Counter-table size for the guaranteed presence of every aggressor

Problem

A DRAM bank receives W row activations in a window, and a Misra–Gries table with k counters observes them. Find the largest amount by which the table can undercount a row. Find the smallest k for which every row activated at least T times is in the table at the end of the window, whatever the order of the activations. Determine by when such a row can be flagged and how few activations can raise a flag. Evaluate the results for W = 1300000 and T = 12500.

Premises

P1. Window. The activations of one bank are numbered t = 1, 2, …, W. Each opens one row. No statistical assumption is made about their order.

P2. Aggressors. The disturbance that a row inflicts on its neighbours is represented by the number of its activations in the window. A row is called an aggressor if this number is at least T, where T is an integer with 1 ≤ T ≤ W.

P3. Table. The table has k ≥ 1 entries. An entry is either free or holds one row address with a positive integer count, and no address is held twice. All entries are free at the start of the window. The table sees every activation and completes its update before the next one. Its counters do not overflow.

P4. Update rule. When a row is activated, one of three mutually exclusive actions follows.

(a) Hit. The row is in the table. Its count rises by 1.

(b) Insertion. The row is not in the table and an entry is free. The row is stored there with count 1.

(c) Decrement. The row is not in the table and no entry is free. Each of the k counts falls by 1, and entries whose count reaches 0 become free. The activated row is not stored in this step.

P5. Admissible sequences. The bank has at least k + 2 rows, and they may be activated in any order. This premise is used to construct sequences that attain the bounds. The bounds themselves follow from P1 to P4.

Notation

All quantities are taken after activation t has been processed, and t = 0 denotes the start of the window.

f(x,t) is the true number of activations of row x so far.

c(x,t) is the stored count of row x, defined as 0 if x is not in the table. Row x is therefore present if and only if c(x,t) ≥ 1.

e(x,t) = f(x,t) − c(x,t) is the undercount of row x.

S(t) is the sum of all stored counts.

D(t) is the number of decrement steps so far.

All five quantities vanish at t = 0.

The symbol ⌊y⌋ denotes the largest integer not exceeding y. An integer that does not exceed y thus does not exceed ⌊y⌋, and the smallest integer strictly greater than y is ⌊y⌋ + 1. For an integer n,

⌊y⌋ < n if and only if y < n.   (1)

Indeed, y < n gives ⌊y⌋ ≤ y < n, while y ≥ n gives ⌊y⌋ ≥ n by the definition of ⌊y⌋.

Step 1. Balance of activations

Consider how the combination S + (k + 1)D changes in one activation.

In a hit or an insertion, one count rises by 1 and the others keep their values. S rises by 1 and D is unchanged, so the combination rises by 1.

In a decrement step, all k entries are occupied and each loses 1. S falls by k and D rises by 1, so the combination changes by −k + (k + 1) = 1.

The combination starts at 0 and rises by 1 in each of the three cases. By induction on t,

S(t) + (k + 1)D(t) = t.   (2)

The factor is k + 1 because a decrement step removes k activations recorded earlier and also discards the activation that caused it.

No count is negative, so S(t) ≥ 0. Equation (2) then gives (k + 1)D(t) ≤ t ≤ W. Since D(t) is an integer,

D(t) ≤ Δ, where Δ = ⌊W/(k + 1)⌋.   (3)

Step 2. Undercount of a single row

Fix a row x and follow e = f − c through one activation. There are five cases.

(i) Row x is activated, and the action is a hit or an insertion. Both f and c rise by 1, so e is unchanged.

(ii) Row x is activated, and the action is a decrement. Then f rises by 1 and c stays at 0, so e rises by 1.

(iii) Another row is activated, and the action is a hit or an insertion. Neither f nor c changes, so e is unchanged.

(iv) Another row is activated, the action is a decrement, and x is in the table. Then f is unchanged and c falls by 1, so e rises by 1. This includes the step in which x loses its entry, because its count then goes from 1 to 0.

(v) Another row is activated, the action is a decrement, and x is not in the table. Neither f nor c changes, so e is unchanged.

These cases exhaust the possibilities of P4. In none of them does e fall. It stays constant in hits and insertions, and it rises by at most 1 in each decrement step. Starting from e = 0, induction gives

0 ≤ f(x,t) − c(x,t) ≤ D(t).   (4)

The argument holds however often x is removed from the table and inserted again, since c is defined for absent rows too.

Step 3. The undercount bound

Insert (3) into (4). For every row x and every t ≤ W,

f(x,t) − Δ ≤ c(x,t) ≤ f(x,t), with Δ ≤ W/(k + 1).   (5)

The stored count does not exceed the true count, and it falls short of it by at most W/(k + 1). The bound contains neither the order of the activations nor the number of rows in the bank. Because it holds at every t ≤ W, it also covers a window that ends after fewer than W activations.

Step 4. A sufficient table size

Let x be an aggressor, so that f(x,W) ≥ T. The left inequality of (5) gives

c(x,W) ≥ T − Δ.   (6)

The right side is an integer. It is at least 1, and x is then present, if Δ < T. By (1), this condition is equivalent to W/(k + 1) < T. Multiplying by the positive number k + 1 gives W < (k + 1)T. Dividing by T and subtracting 1 gives

k > W/T − 1.   (7)

The smallest integer strictly greater than W/T − 1 is ⌊W/T − 1⌋ + 1 = ⌊W/T⌋. The smallest table that satisfies (7) therefore has

k₀ = ⌊W/T⌋   (8)

entries. The premise T ≤ W ensures k₀ ≥ 1. If T divides W, then k₀ = W/T, and the integer W/T − 1 fails the strict inequality (7).

Step 5. The bound is attained, and the size is necessary

Choose k + 1 different rows and call two of them r₁ and r₂. Define a round as one activation of each of the k + 1 rows in turn.

Suppose that a round starts with an empty table. Its first k activations are insertions and fill the table with counts equal to 1. The last activation finds its row absent and no entry free. It causes a decrement step, which takes all k counts to 0. The table is empty again, so the argument repeats. After n rounds,

t = n(k + 1), D = n, S = 0,   (9)

and each of the k + 1 rows has f = n and c = 0.

First take n = Δ rounds, which fit into the window by the definition of Δ. Give any remaining activations to r₁. They cause one insertion followed by hits and do not affect r₂. At the end of the window r₂ has f = Δ and c = 0. Its undercount equals Δ, so the bound (5) is attained.

Now suppose that (7) is violated, which means (k + 1)T ≤ W. Then n = T rounds fit into the window. Give any remaining activations to r₁ as before. At the end, r₂ has been activated T times. It is an aggressor, yet it is absent from the table.

Condition (7) is thus necessary as well as sufficient for the update rule P4. No table with fewer than k₀ entries gives the guarantee under this rule.

Step 6. Flagging within the window

From here on let (7) hold. Inequality (5) is valid at every t, so a row with f(x,t) ≥ T has c(x,t) ≥ T − Δ ≥ 1. An aggressor is therefore present from its T-th activation until the end of the window.

Presence does not imply that a row is an aggressor, because a single activation can insert it. To obtain a test, let one additional register hold D(t), and define the upper estimate

u(x,t) = c(x,t) + D(t).   (10)

The right inequality of (4) gives u ≥ f, and the left one gives u ≤ f + D. Hence

f(x,t) ≤ u(x,t) ≤ f(x,t) + D(t).   (11)

Adopt the following rule: after each update, the row just activated is flagged if its estimate u is at least T. Flagging leaves the table and the register unchanged.

Immediately after the T-th activation of a row, f = T, and (11) gives u ≥ T. Every aggressor is therefore flagged at its T-th activation or earlier. A row that is being flagged has c ≥ T − D ≥ T − Δ ≥ 1, so its address is in the table at that moment.

Step 7. The fewest activations that can raise a flag

Suppose that u(x,t) ≥ T for some row x. By (10), c(x,t) ≥ T − D(t). The sum of all counts is at least the count of this one row, so S(t) ≥ T − D(t). Inserting this into (2) gives

W ≥ t ≥ T − D(t) + (k + 1)D(t) = T + kD(t).

Solve for D(t) and use the fact that it is an integer:

D(t) ≤ q, where q = ⌊(W − T)/k⌋.   (12)

Together with f ≥ c from (4), this yields

f(x,t) ≥ c(x,t) ≥ g, where g = T − q.   (13)

Condition (7) can be written as (W − T)/k < T. By (1) it is equivalent to q < T, that is, to g ≥ 1.

Inequality (13) has two consequences. A flagged row has been activated at least g times. An aggressor, which has u ≥ T at the end of the window by (11), ends with a stored count of at least g.

Both statements are sharp. Take q rounds as in Step 5 and then activate r₁ a further g times. This uses q(k + 1) + T − q = T + kq activations, which does not exceed W by (12). The number left over is the remainder of W − T on division by k. For k = 1 it is zero. For k ≥ 2, give these activations to r₂, which finds a free entry and causes no decrement. Row r₁ ends with f = q + g = T and c = g. For q ≥ 1, a test of the stored count alone against T would miss this aggressor, whereas its estimate u = g + q reaches T.

Next, give those g activations to a row that took no part in the rounds, instead of to r₁. Such a row exists by P5. It reaches c = g while D = q, so u = T. It is flagged after just g activations.

Step 8. Table size for a prescribed margin

Require that no row be flagged with fewer than G activations, where G is an integer with 1 ≤ G ≤ T. By Step 7 this is the condition g ≥ G, or q ≤ T − G. For integers, that is the same as q < T − G + 1. Applying (1) to (12) turns it into (W − T)/k < T − G + 1. The smallest table that meets the requirement has

k(G) = ⌊(W − T)/(T − G + 1)⌋ + 1   (14)

entries. For G = 1 this becomes ⌊W/T − 1⌋ + 1 = ⌊W/T⌋, in agreement with (8).

Step 9. Activations on both sides of a window boundary

Let windows of W activations follow one another, with the table and the register cleared at each boundary. A run of W consecutive activations overlaps at most two windows. If a row has at most T − 1 activations in each of the two parts of the run, it has at most 2(T − 1) in the whole run. A row activated at least 2T − 1 times in the run therefore has at least T activations in one part. By Step 6 it has been flagged in that window by the end of the run.

Result

Under P1 to P5, the largest possible undercount of a row is ⌊W/(k + 1)⌋. Every row activated at least T times is present at the end of the window, for every order of the activations, if and only if k > W/T − 1. The smallest such table has k₀ = ⌊W/T⌋ entries. With one further register for D, each aggressor is flagged no later than its T-th activation.

Numerical illustration

Take W = 1300000 and T = 12500. Then W/T = 104, a whole number. Condition (7) reads k > 103, and (8) gives

k₀ = 104 counters.

For this table W/(k₀ + 1) = 12380.95, so the largest undercount is Δ = 12380, which is less than T. By (6), every aggressor ends the window with a count of at least 120 and is present. Equations (12) and (13) sharpen this to q = 12379 and g = 121, and the first sequence of Step 7 attains that count.

With one counter fewer, k = 103, the guarantee fails. Activate 104 rows in turn for 12500 rounds, which uses all 1300000 activations. Each of these rows is an aggressor, yet by (9) the table is empty at the end of the window.

With k₀ counters, a row can be flagged after as few as 121 activations. For an assumed requirement that no row be flagged with fewer than G = 5000 activations, (14) gives 172 counters. That table has g = 5015, whereas one counter fewer gives g = 4971 and misses the requirement. For either k₀ or k(G) counters, a row activated at least 24999 times in any W consecutive activations is flagged, even if a window boundary lies among them.

The largest undercount Δ falls below the threshold T at k₀ = 104 counters, the same table size at which g, the fewest activations that can raise a flag, becomes positive. Both are plotted against k for W = 1300000 and T = 12500, with g drawn as zero below k₀, where (13) gives no positive bound. Beyond k₀, g rises ever more slowly and first meets the requirement G = 5000 at k(G) = 172 counters.

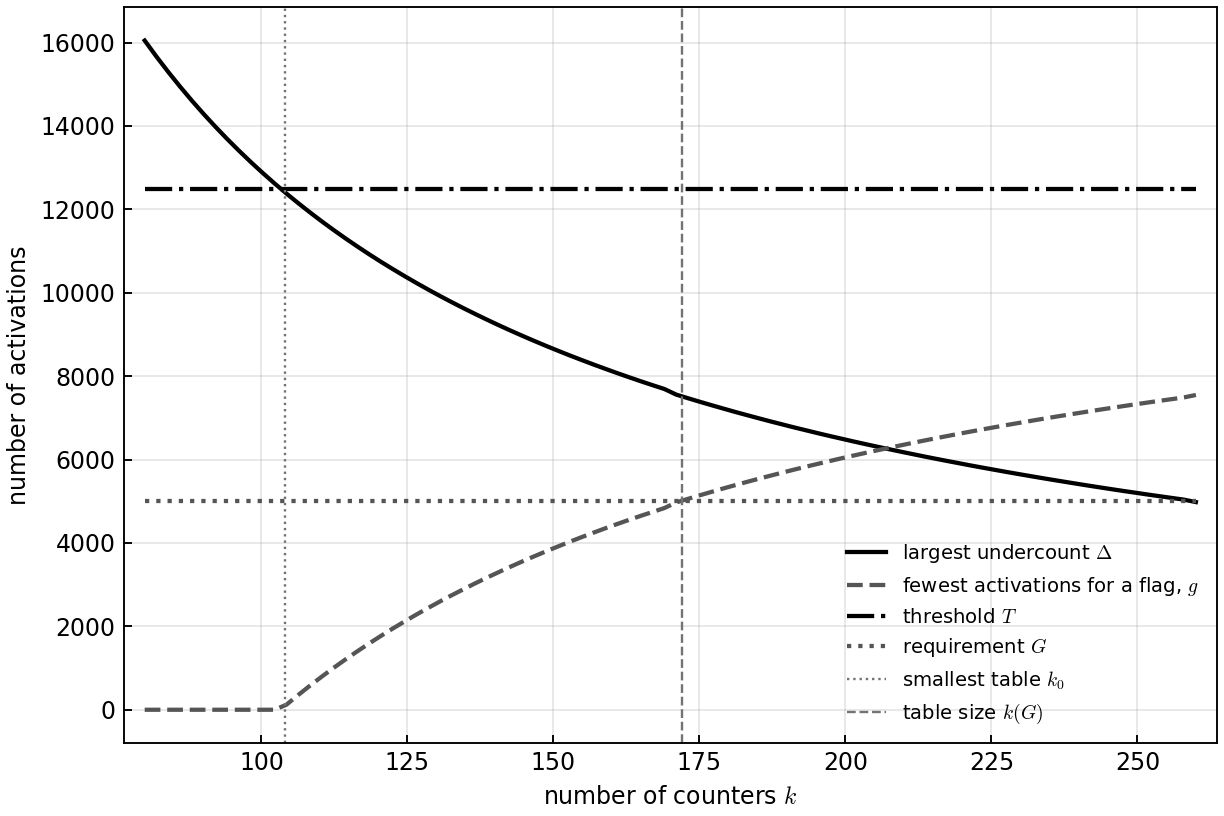

To find the storage, assume a model bank of N = 65536 rows and let a count of 0 mark a free entry. A binary field that holds the integers from 0 to n ≥ 1 needs ⌊log₂ n⌋ + 1 bits. An address, with n = N − 1, takes 16 bits. A count cannot exceed W by (5) and takes 21 bits. The register cannot exceed Δ by (3) and takes 14 bits. The smallest table that guarantees the presence of every aggressor at the end of the window, with its 104 counters and the register, thus occupies

104 × (16 + 21) + 14 = 3862 bits.